\section{Two directions of one reaction}

Hydrogen reduces a gaseous halide to the element and releases hydrogen halide. The same hydrogen halide drives the reverse reaction, which removes the element. For an element M and a halogen X the two directions are contained in
\begin{equation}
\mathrm{MX}_n(\mathrm{g})+\frac{n}{2}\,\mathrm{H}_2(\mathrm{g})
=\mathrm{M}(\mathrm{s})+n\,\mathrm{HX}(\mathrm{g}).
\label{eq:reaction}
\end{equation}
Read from left to right it is deposition, and read from right to left it is etching. The hydrogen halide tolerance is the partial pressure of HX at which the net reaction changes direction. It follows from four premises.

\begin{enumerate}
\item The gas is an ideal mixture at the temperature $T$ of the solid. All partial pressures are those at the growing surface.
\item The solid is pure M at its standard chemical potential. Contributions from strain, surface energy and gas pressure to this potential are set to zero.
\item The halide $\mathrm{MX}_n$ is the only metal-bearing gas, and reaction (\ref{eq:reaction}) is the only path by which M passes between gas and solid.
\item The reaction has a nonzero net rate whenever its driving force is nonzero.
\end{enumerate}

The standard pressure is $p^\circ=1$ bar. Three reduced pressures shorten the algebra:
\begin{equation}
u=\frac{p_{\mathrm{MX}_n}}{p^\circ},\qquad
y=\frac{p_{\mathrm{H}_2}}{p^\circ},\qquad
x=\frac{p_{\mathrm{HX}}}{p^\circ}.
\label{eq:reduced}
\end{equation}
Each is a pure number, equal to the partial pressure expressed in bar. All three are positive.

\section{Chemical potentials}

For a pure ideal gas at constant temperature, the molar volume $RT/p$ gives
\begin{equation}
d\mu=\frac{RT}{p}\,dp .
\label{eq:dmu}
\end{equation}
In an ideal mixture, a component has the chemical potential of the pure gas at its own partial pressure. Integration from $p^\circ$ to $p_i$ therefore gives, for each gas $i$,
\begin{equation}
\mu_i=\mu_i^\circ+RT\ln\frac{p_i}{p^\circ}.
\label{eq:mu}
\end{equation}
For the solid, the second premise gives $\mu_{\mathrm{M}}=\mu_{\mathrm{M}}^\circ$. The amount of solid present therefore does not enter the equilibrium condition.

\section{The driving force for deposition}

Let $\xi$ be the amount of M deposited through reaction (\ref{eq:reaction}). The affinity $A$ of deposition is the sum of the chemical potentials of the reactants minus that of the products, each weighted by its coefficient:
\begin{equation}
A=\mu_{\mathrm{MX}_n}+\frac{n}{2}\mu_{\mathrm{H}_2}
-\mu_{\mathrm{M}}-n\mu_{\mathrm{HX}}.
\label{eq:affinity}
\end{equation}
The standard reaction Gibbs energy, per mole of M deposited, has products minus reactants:
\begin{equation}
\Delta G^\circ=\mu_{\mathrm{M}}^\circ+n\mu_{\mathrm{HX}}^\circ
-\mu_{\mathrm{MX}_n}^\circ-\frac{n}{2}\mu_{\mathrm{H}_2}^\circ .
\label{eq:dg}
\end{equation}
Insertion of Eq.~(\ref{eq:mu}) into Eq.~(\ref{eq:affinity}) separates the standard part from the pressure part:
\begin{equation}
A=-\Delta G^\circ+RT\left(\ln u+\frac{n}{2}\ln y-n\ln x\right).
\label{eq:aff2}
\end{equation}
With the equilibrium constant
\begin{equation}
K=\exp\left(-\frac{\Delta G^\circ}{RT}\right),
\label{eq:K}
\end{equation}
the first term becomes $RT\ln K$, and the logarithms combine to
\begin{equation}
A=RT\ln\frac{K\,u\,y^{n/2}}{x^n}.
\label{eq:aff3}
\end{equation}

The second law fixes the direction. At uniform temperature, the single reaction produces entropy at the rate $(A/T)\,d\xi/dt$, which cannot be negative:
\begin{equation}
A\,\frac{d\xi}{dt}\ge 0 .
\label{eq:second}
\end{equation}
By the fourth premise the rate is nonzero when $A$ is nonzero. Hence $A>0$ means net deposition and $A<0$ means net etching. At $A=0$ the solid and the gas are in equilibrium.

\section{The tolerance}

The argument of the logarithm in Eq.~(\ref{eq:aff3}) equals one at the reduced pressure $x^*$ that satisfies
\begin{equation}
(x^*)^n=K\,u\,y^{n/2}.
\label{eq:balance}
\end{equation}
Both sides are positive, so there is one positive root:
\begin{equation}
x^*=\left(K\,u\,y^{n/2}\right)^{1/n}
=K^{1/n}\,u^{1/n}\,y^{1/2}.
\label{eq:tolerance}
\end{equation}
With pressures expressed as their numerical values in bar, this is
\begin{equation}
p_{\mathrm{HX}}^*=
\left[K\,p_{\mathrm{MX}_n}\,p_{\mathrm{H}_2}^{n/2}\right]^{1/n}.
\label{eq:bar}
\end{equation}
Elimination of $K$ between Eqs.~(\ref{eq:aff3}) and (\ref{eq:balance}) puts the driving force into a compact form:
\begin{equation}
A=nRT\ln\frac{x^*}{x}.
\label{eq:compact}
\end{equation}
The solid grows for $x<x^*$ and is etched for $x>x^*$. In this expression $x^*$ is evaluated at the halide and hydrogen pressures actually present.

At fixed temperature and hydrogen pressure, Eq.~(\ref{eq:tolerance}) gives
\begin{equation}
\left(\frac{\partial\ln x^*}{\partial\ln u}\right)_{T,y}=\frac1n .
\label{eq:power}
\end{equation}
A factor $f$ in halide pressure thus changes the tolerance by $f^{1/n}$. For a tetrachloride, $n=4$, doubling the tolerance at fixed hydrogen pressure takes a sixteenfold halide pressure. The exponent of the hydrogen pressure is $1/2$ for every $n$, because $n/2$ hydrogen molecules accompany $n$ molecules of HX. Doubling the tolerance through hydrogen at fixed halide pressure therefore takes a fourfold hydrogen pressure.

The root also reduces the effect of an error in the thermochemical input. If $\Delta G^\circ$ is replaced by $\Delta G^\circ+\delta$ at fixed $T$, $u$ and $y$, then $K$ changes by the factor $\exp(-\delta/RT)$ and the tolerance by
\begin{equation}
\frac{x^*_{\mathrm{new}}}{x^*}=\exp\left(-\frac{\delta}{nRT}\right).
\label{eq:sensitivity}
\end{equation}

\section{Halide that carries its own hydrogen halide}

Suppose that the gas at the surface contains HX in a fixed ratio $r=x/u$ to the halide. Raising the halide pressure then raises the actual HX pressure in proportion to $u$, while the tolerance rises as $u^{1/n}$. For $n>1$ the actual pressure eventually overtakes the tolerance. Setting $x=ru$ in Eq.~(\ref{eq:balance}) gives $r^nu^n=Kuy^{n/2}$, and hence the crossover
\begin{equation}
u_c=\left(\frac{K\,y^{n/2}}{r^n}\right)^{1/(n-1)}.
\label{eq:crossover}
\end{equation}
At fixed hydrogen pressure, deposition occurs for $u<u_c$ and etching for $u>u_c$. More halide can therefore turn growth into etching even though it raises the tolerance.

A change of total pressure at fixed composition is a different operation. It multiplies $u$, $y$ and $x$ by a common factor $\lambda$. The tolerance then changes by $\lambda^{1/n+1/2}$ and the actual HX pressure by $\lambda$, so that
\begin{equation}
\frac{x^*}{x}\longrightarrow
\lambda^{1/n-1/2}\,\frac{x^*}{x}.
\label{eq:scaling}
\end{equation}
For $n=4$ the exponent is $-1/4$. Lowering the total pressure at fixed surface composition and temperature thus increases the driving force for deposition. For $n=2$ the ratio is unchanged.

\section{Constant total pressure}

When the total pressure is held constant and the gas consists of $\mathrm{MX}_n$, $\mathrm{H}_2$ and HX, additional halide displaces hydrogen. Let $w$ be the reduced total pressure. Then
\begin{equation}
y=w-u-x ,
\label{eq:total}
\end{equation}
and the threshold satisfies
\begin{equation}
(x^*)^n=K\,u\,(w-u-x^*)^{n/2},\qquad 0<x^*<w-u .
\label{eq:implicit}
\end{equation}
Across this interval the left side rises from zero, while the right side falls from a positive value to zero. There is therefore one root. Below it the gas deposits M, and above it the gas etches M.

The local power of the halide pressure follows from the logarithm of Eq.~(\ref{eq:implicit}). Define $\varepsilon=d\ln x^*/d\ln u$ at fixed $w$ and $T$. Since $dy=-u\,d\ln u-x^*\,d\ln x^*$,
\begin{equation}
n\varepsilon=1-\frac{n}{2y}\left(u+x^*\varepsilon\right).
\label{eq:diff}
\end{equation}
Collecting the terms in $\varepsilon$ gives
\begin{equation}
\varepsilon=\frac{2y-nu}{n\,(2y+x^*)}.
\label{eq:epsilon}
\end{equation}
Here $y$ is the hydrogen pressure at the threshold. The numerator is smaller than $2y$ and the denominator is larger than $2ny$, so $\varepsilon<1/n$. As $u$ and $x^*$ both tend to zero, $y$ tends to $w$ and $\varepsilon$ tends to $1/n$. The fixed-hydrogen power law is thus recovered in the dilute limit.

The tolerance is stationary where $2y=nu$, that is, where hydrogen and halide are present in the ratio $n/2$ of reaction (\ref{eq:reaction}). To identify this point as a maximum, consider $g=2y-nu$. It is positive as $u\to0$ and negative as $u\to w$. At any zero of $g$ the derivative $dx^*/du$ vanishes, so $dg/du=-2-n<0$. Every zero is a downward crossing, which permits one zero. The tolerance therefore rises up to this composition and falls beyond it.

\section{Closed form for a tetrahalide}

For $n=4$, the positive square root of Eq.~(\ref{eq:implicit}) is
\begin{equation}
(x^*)^2=s\,(w-u-x^*),\qquad s=\sqrt{Ku}.
\label{eq:quadratic}
\end{equation}
This quadratic equation has one positive root:
\begin{equation}
x^*=\frac{-s+\sqrt{s^2+4s(w-u)}}{2}.
\label{eq:closed}
\end{equation}
It gives the tolerance at a prescribed total pressure without iteration.

\section{Silicon from dilute silicon tetrachloride}

The reaction for silicon growth is
\begin{equation}
\mathrm{SiCl}_4(\mathrm{g})+2\,\mathrm{H}_2(\mathrm{g})
=\mathrm{Si}(\mathrm{s})+4\,\mathrm{HCl}(\mathrm{g}).
\label{eq:silicon}
\end{equation}
The surface is at 1300 K and the total pressure is 1 bar. The gas contains $\mathrm{SiCl}_4$, $\mathrm{H}_2$ and HCl, with $\mathrm{SiCl}_4$ as the only silicon-bearing gas. The model uses an assumed standard reaction Gibbs energy of 75 kJ/mol at this temperature. Equation~(\ref{eq:K}) then gives an equilibrium constant of 9.69 × 10⁻⁴. The pressures below are results of this model.

Equation~(\ref{eq:closed}) gives the tolerance at two halide pressures, and Eq.~(\ref{eq:total}) gives the corresponding hydrogen pressure:

\begin{center}
\begin{tabular}{ccc}
\hline
$p_{\mathrm{SiCl}_4}$ (bar) & $p_{\mathrm{HCl}}^*$ (bar) & $p_{\mathrm{H}_2}$ at threshold (bar)\\
\hline
0.01 & 0.0540 & 0.936\\
0.04 & 0.0743 & 0.886\\
\hline
\end{tabular}
\end{center}

Increasing the halide pressure by a factor of 4 raises the tolerance by a factor of 1.38. At fixed hydrogen pressure, the one-fourth power would give 1.41. The smaller factor at constant total pressure follows from the displacement of hydrogen.

Two surface gases at the lower halide pressure show the change of direction. Their hydrogen pressures follow from the same total pressure, and Eq.~(\ref{eq:aff3}) gives their affinities. With 0.03 bar of HCl the affinity of deposition is 25.9 kJ/mol, so silicon grows. With 0.08 bar of HCl it is −17.6 kJ/mol, so silicon is etched. The turning point between them is the tolerance of 0.0540 bar.

The plot below shows the tolerance at 1300 K against the halide pressure, for a constant total pressure of 1 bar and for a hydrogen pressure fixed at 1 bar, together with the two surface gases. At constant total pressure, silicon grows below the curve and is etched above it. The two curves merge in the dilute limit, but the displacement of hydrogen bends the constant-pressure tolerance away from the one-fourth power, to a maximum at a halide pressure of 0.30 bar.

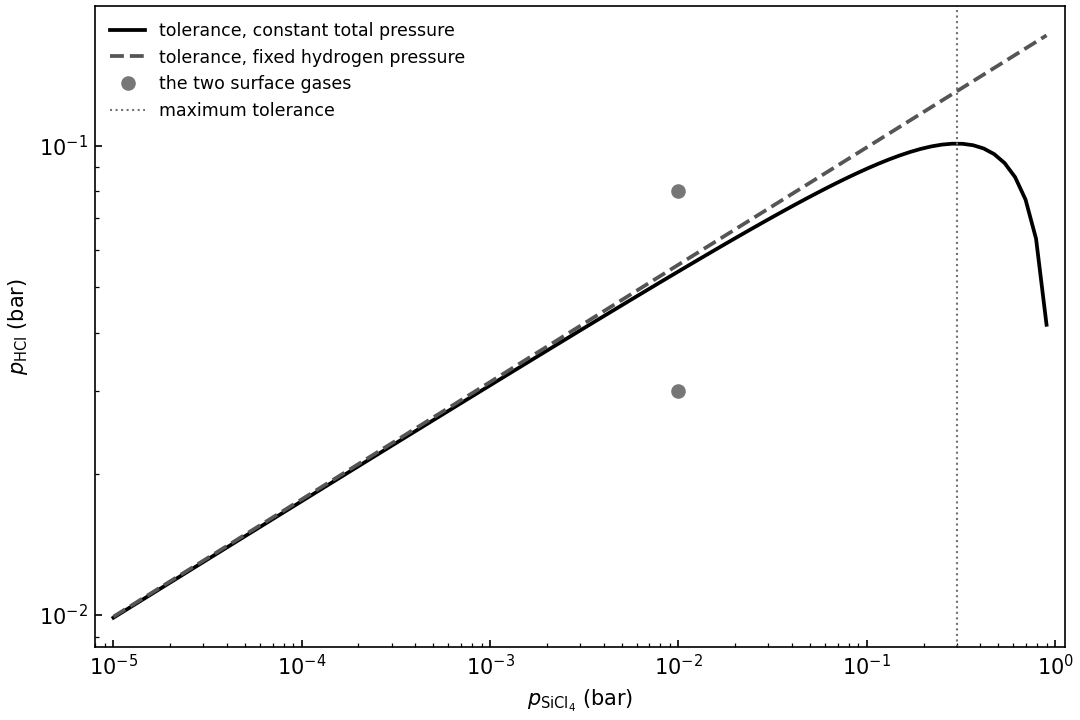

